## Stein's formula on a metal line

**Lecturer:** Latin hypercube sampling cuts each independent input into $n$ strata of equal probability. Each stratum gets one random point, and independent random permutations match the strata across inputs. For a fixed response $f$ with finite variance, Stein's formula says that, as $n\to\infty$,

$$\operatorname{Var}(\bar f_n)=\frac1n\Big[\operatorname{Var}f-\sum_j\operatorname{Var}\,E(f\mid X_j)\Big]+o(1/n).$$

**Student:** Show me a case without the $o(1/n)$.

**Lecturer:** Take a model metal line of length $L$, width $w$ and thickness $t$, a height $d$ above a ground plane, with parallel-plate capacitance:

$$\tau=RC=\frac{\rho L}{wt}\cdot\frac{\varepsilon wL}{d}=\frac{\rho\varepsilon L^2}{td}.$$

**Student:** You've lost the width!

**Lecturer:** It cancels, so its main effect is zero. Let $\varepsilon=\varepsilon_0(1+aX)$ and $1/t=(1+bY)/t_0$, where $\varepsilon_0$ and $t_0$ are nominal values, and $X,Y$ are independent and uniform on $[-1,1]$. With $\tau_0=\rho\varepsilon_0L^2/(t_0d)$,

$$f=\tau/\tau_0=1+aX+bY+abXY.$$

The main-effect variances sum to $M=(a^2+b^2)/3$. The interaction has variance $I=a^2b^2/9$, and $\operatorname{Var}f=M+I$.

**Student:** The points are still random. Why should $M$ disappear?

**Lecturer:** The stratum midpoints $m_i=(2i-1-n)/n$ sum to zero, and each stratum is used once. What is left in $\bar X$ is the scatter within strata, of variance $1/(3n^2)$ each. Hence $\operatorname{Var}\bar X=1/(3n^3)$, and likewise for $\bar Y$.

**Student:** And the product?

**Lecturer:** Two different runs occupy different strata, so

$$E(X_1X_2)=-\frac{\sum_i m_i^2}{n(n-1)}=-\frac{n+1}{3n^2}.$$

The same holds for $Y$, independently. The $n$ variances and $n(n-1)$ covariances give

$$\operatorname{Var}\overline{XY}=\frac1{9n}+\frac{n-1}{n}\Big(\frac{n+1}{3n^2}\Big)^2.$$

Covariances between $\bar X$, $\bar Y$ and $\overline{XY}$ vanish, because each contains a factor $E(X)$ or $E(Y)$, which is zero. So for every $n\ge1$

$$\operatorname{Var}(\bar f_n)=\frac{M}{n^3}+\frac In\Big[1+\frac{(n-1)(n+1)^2}{n^4}\Big].$$

Multiply by $n$ and let $n\to\infty$: the limit is $I=\operatorname{Var}f-M$, as Stein's formula requires.

**Student:** Numbers, please.

**Lecturer:** Assume half-ranges $a=0.1$ and $b=0.2$. Divide the exact variance by Stein's leading term $I/n$:

| $n$ | $n\operatorname{Var}(\bar f_n)/I$ |
|---|---|
| 2 | 95.3 |
| 10 | 4.86 |
| 100 | 1.05 |

Independent random sampling gives $(M+I)/I=376$ at every $n$.

**Student:** At $n=10$ the ratio is 4.86, not 1. Your formula fails.

**Lecturer:** It promises a limit, and the ratio does tend to 1. The additive remnant $M/n^3$ drops below $I/n$ when

$$n>\sqrt{M/I}=\sqrt{3\,(1/a^2+1/b^2)}=19.4.$$

The smaller $I$ is relative to $M$, the more runs that takes.

The fading of the additive remnant shows when the exact ratio $n\operatorname{Var}(\bar f_n)/I$ is plotted against $n$ for $a=0.1$ and $b=0.2$, with the formula drawn as a continuous curve between whole $n$. It starts at the value for independent random sampling at $n=1$, falls steeply while the remnant dominates, and flattens towards Stein's limit of 1 beyond $n=\sqrt{M/I}$.

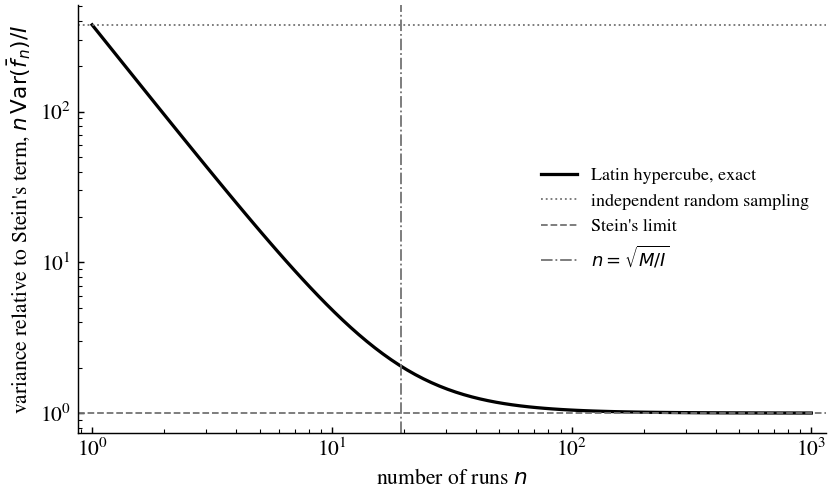

**Student:** But I would stratify $t$, not $1/t$.

**Lecturer:** That gives the same design. The map $t\mapsto1/t$ is monotonic, so it carries equal-probability strata into equal-probability strata, in reverse order. The uniform law for $1/t$ remains a premise of the model.